Frequency splitting of the parallel-coupled quadrature oscillator

Two identical LC oscillators, A and B, drive each other through coupling transconductors. The path from B to A is direct and the path from A to B is inverted. The derivation below finds the phase relation of the stable states, and then the two frequencies at which these states run.

1. Premises and conventions

Each tank is a parallel combination of a resistance R, an inductance L and a capacitance C. Its resonance frequency and quality factor are

ω₀ = 1/√(LC),  Q = ω₀RC = R/(ω₀L).

The differential tank voltages are v_A and v_B. Currents count as positive when the active devices deliver them into the tank in the direction that raises its voltage. A phasor X stands for the signal Re[X exp(jωt)], so a positive phase angle is a lead.

The model rests on five premises.

(a) The tanks and the active devices of A and B are identical, and the devices have no delay.
(b) The tank voltages are sinusoidal, so that currents and voltages are balanced at the fundamental frequency.
(c) The switching pair of each oscillator delivers a square-wave current of height J with the sign of its own tank voltage.
(d) The coupling pair delivers a square wave of height mJ. Its sign is that of v_B when it feeds A, and opposite to that of v_A when it feeds B. The ratio m satisfies 0 < m < 1.
(e) For the stability analysis, amplitudes and phases change slowly over one period.

A square wave of height J in phase with cos x has the fundamental amplitude

I₁ = (1/π) ∫₀^{2π} J |cos x| dx = 4J/π.

Its sine component vanishes because the wave is even in x. The fundamental of each switched current is therefore in phase with the voltage that controls it, except for the coupling current into B, which is in antiphase with v_A. The fundamental has amplitude I₁ for the switching pair and mI₁ for the coupling pair, whatever the size of the voltage.

2. Balance of currents

The admittance of a tank at frequency ω is

Y = 1/R + j[ωC − 1/(ωL)].

Since ω₀C = 1/(ω₀L) = Q/R, this becomes

Y = (1/R)(1 + jQx),  x = ω/ω₀ − ω₀/ω.

Let the voltage of A have amplitude A and phase 0, and let the voltage of B have amplitude B and phase θ. A positive θ means that B leads A. With the normalised amplitudes a = A/(I₁R) and b = B/(I₁R), the current balance of A reads

(1 + jQx) a = 1 + m exp(jθ).  (1)

The balance of B, divided by exp(jθ), reads

(1 + jQx) b = 1 − m exp(−jθ).  (2)

The minus sign in (2) is the inversion in the path from A to B.

3. Possible phase relations

Both oscillators run at the same ω in a locked state, so the factor 1 + jQx cancels when (1) is divided by (2):

a/b = [1 + m exp(jθ)] / [1 − m exp(−jθ)].

The denominator is not zero because m < 1. Multiplying numerator and denominator by the complex conjugate of the denominator gives

a/b = [1 − m² exp(2jθ)] / |1 − m exp(−jθ)|².

Amplitudes are real, so the imaginary part must vanish:

m² sin 2θ = 0.

The candidates are θ = 0, π, +π/2 and −π/2.

For θ = 0 or π, write c = cos θ = ±1. The right-hand sides of (1) and (2) are then real, which requires x = 0. The amplitudes are a = 1 + mc and b = 1 − mc. Both are positive, so these states satisfy the current balance at ω = ω₀ and have to be examined for stability.

For θ = sπ/2 with s = ±1, exp(jθ) = js and exp(−jθ) = −js. Equations (1) and (2) become

(1 + jQx) a = 1 + jsm,  (1 + jQx) b = 1 + jsm.

The real parts give a = b = 1, and the imaginary parts give Qx = sm. These are the quadrature states.

4. Equations for slow changes

Current balance in a tank, differentiated once with respect to time and divided by C, gives

v″ + (ω₀/Q) v′ + ω₀² v = i′/C.

Put v = Re[V(t) exp(jω₀t)] and i = Re[I(t) exp(jω₀t)]. The terms ω₀²V cancel, leaving

V″ + 2jω₀V′ + (ω₀/Q)(V′ + jω₀V) = (I′ + jω₀I)/C.

By premise (e), V″ is dropped against 2jω₀V′, V′ against jω₀V, and I′ against jω₀I. Division by 2jω₀ and the relation 1/C = ω₀R/Q then give

V′ = (ω₀/2Q)(RI − V).

Measure time by τ = ω₀t/(2Q), and let a dot denote d/dτ. Let α and β be the phases of A and B relative to exp(jω₀t), with θ = β − α. Inserting the currents of premises (c) and (d) and dividing by exp(jα) for A and by exp(jβ) for B gives

ȧ + ja α̇ = 1 + m exp(jθ) − a,
ḃ + jb β̇ = 1 − m exp(−jθ) − b.

The real parts are

ȧ = 1 + m cos θ − a,  ḃ = 1 − m cos θ − b.  (3)

The imaginary parts are α̇ = (m/a) sin θ and β̇ = (m/b) sin θ. Their difference is

θ̇ = m sin θ (1/b − 1/a).  (4)

5. Stability selects quadrature

First take θ near 0 or π, with a = 1 + mc and b = 1 − mc. A small deviation δ of θ changes sin θ by cδ. Because sin θ is zero in the state itself, deviations of a and b do not enter (4) to first order. Hence

δ̇ = mc [1/(1 − mc) − 1/(1 + mc)] δ = [2m²/(1 − m²)] δ.

Here c² = 1 was used. The coefficient is positive, so the deviation grows and both of these states are unstable.

Now take θ = sπ/2 + δ, a = 1 + p and b = 1 + q, with small δ, p and q. To first order cos θ = −sδ, sin θ = s and 1/b − 1/a = p − q. Equations (3) and (4) become

ṗ = −p − smδ,  q̇ = −q + smδ,  δ̇ = sm(p − q).

The sum p + q obeys (p + q)˙ = −(p + q) and decays. The difference d = p − q obeys

ḋ = −d − 2smδ,  δ̇ = smd.

Solutions proportional to exp(λτ) require

λ² + λ + 2m² = 0.

The sum of the two roots is −1 and their product is 2m² > 0. Both real parts are therefore negative, whether the roots are real or complex. Both quadrature states are stable.

Equation (4) also shows that a trajectory cannot pass from one phase order to the other. Its right-hand side contains the factor sin θ, so θ = 0 and θ = π are themselves solutions of (4), and by uniqueness no other solution crosses them. The amplitudes stay positive during this motion, because (3) gives ȧ > 0 at a = 0 and ḃ > 0 at b = 0. In this symmetric model, a start with B leading A by an angle between 0 and π therefore excludes the state s = −1.

6. Phase shift demanded from the tank

In a quadrature state the total current into tank A is I₁(1 + jsm). Relative to the tank voltage it has the phase

φ = s arctan m.

The tank impedance 1/Y must supply the opposite phase, −s arctan m, so that the voltage returns to phase 0. From Y = (1 + jQx)/R, the impedance phase is −arctan(Qx). Equating the two phases gives

Qx = sm.

This is the condition already found in section 3. The tangent of the phase shift enters the frequency condition, and that tangent is m itself. No small-angle approximation of arctan m is needed.

The total current has amplitude I₁√(1 + m²), while the impedance has magnitude R/√(1 + m²). Their product is I₁R, in agreement with a = b = 1.

7. The two frequencies

Let r = ω/ω₀ and u = m/(2Q). The condition x = sm/Q becomes

r − 1/r = 2su.

Multiplication by r gives r² − 2sur − 1 = 0, with the roots su ± √(1 + u²). Since √(1 + u²) > u, the positive root is the one with the plus sign. Hence

ω₊ = ω₀[√(1 + u²) + u]  for B leading A by π/2,
ω₋ = ω₀[√(1 + u²) − u]  for B lagging A by π/2.

Subtraction gives the separation of the two modes under premises (a) to (d):

ω₊ − ω₋ = 2uω₀ = mω₀/Q.

Multiplication gives ω₊ω₋ = ω₀², so ω₀ is the geometric mean of the two frequencies.

For u ≪ 1 the square root is replaced by 1, and the result takes the form

ω± ≈ ω₀ ± mω₀/(2Q).

The error of this form follows from (1 + u²/2)² > 1 + u², which gives

0 < √(1 + u²) − 1 < u²/2.

Both frequencies therefore lie above their approximate values by the same amount, which is less than ω₀m²/(8Q²).

8. Numerical illustration

Consider a model quadrature source whose tanks resonate at f₀ = ω₀/(2π) = 60 GHz with Q = 6. The coupling-to-switching current ratio is assumed to be m = 0.3.

The phase shift that each tank must supply has the magnitude

arctan m = 16.7°.

The normalised offset is u = m/(2Q) = 0.0250. The two mode frequencies are

f₊ = f₀[√(1 + u²) + u] = 61.519 GHz,
f₋ = f₀[√(1 + u²) − u] = 58.519 GHz.

Their separation is mf₀/Q = 3.00 GHz. The approximate form places the modes at 61.500 GHz and 58.500 GHz, which is 18.7 MHz too low in each case. With B leading A the model source runs at f₊, and with B lagging A it runs at f₋.

The quality factor Q is varied in the plot of f₊ and f₋, with f₀ held at 60 GHz and m equal to 0.3 or 0.6. The two modes close in on f₀ from either side as Q rises, quickly at first and then ever more slowly. At any given Q, the larger m sets them further apart.

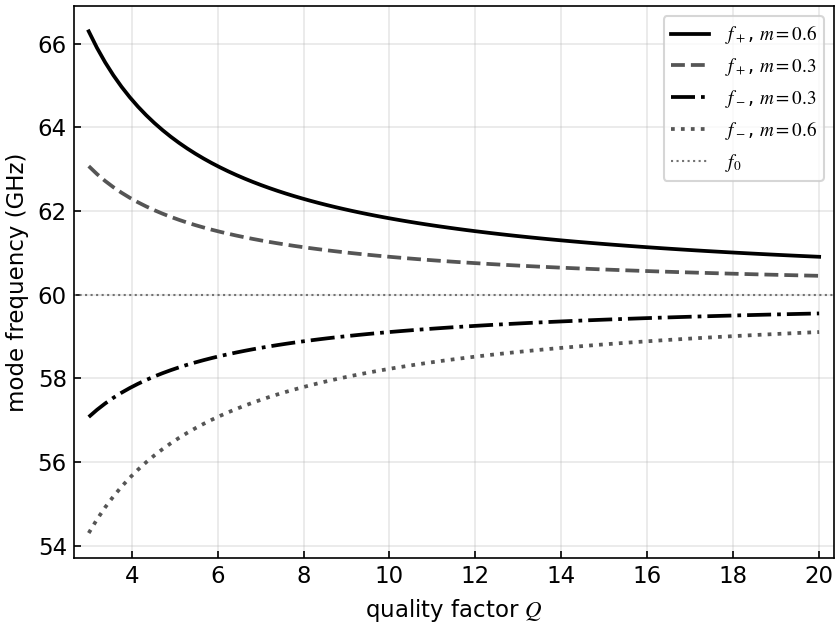

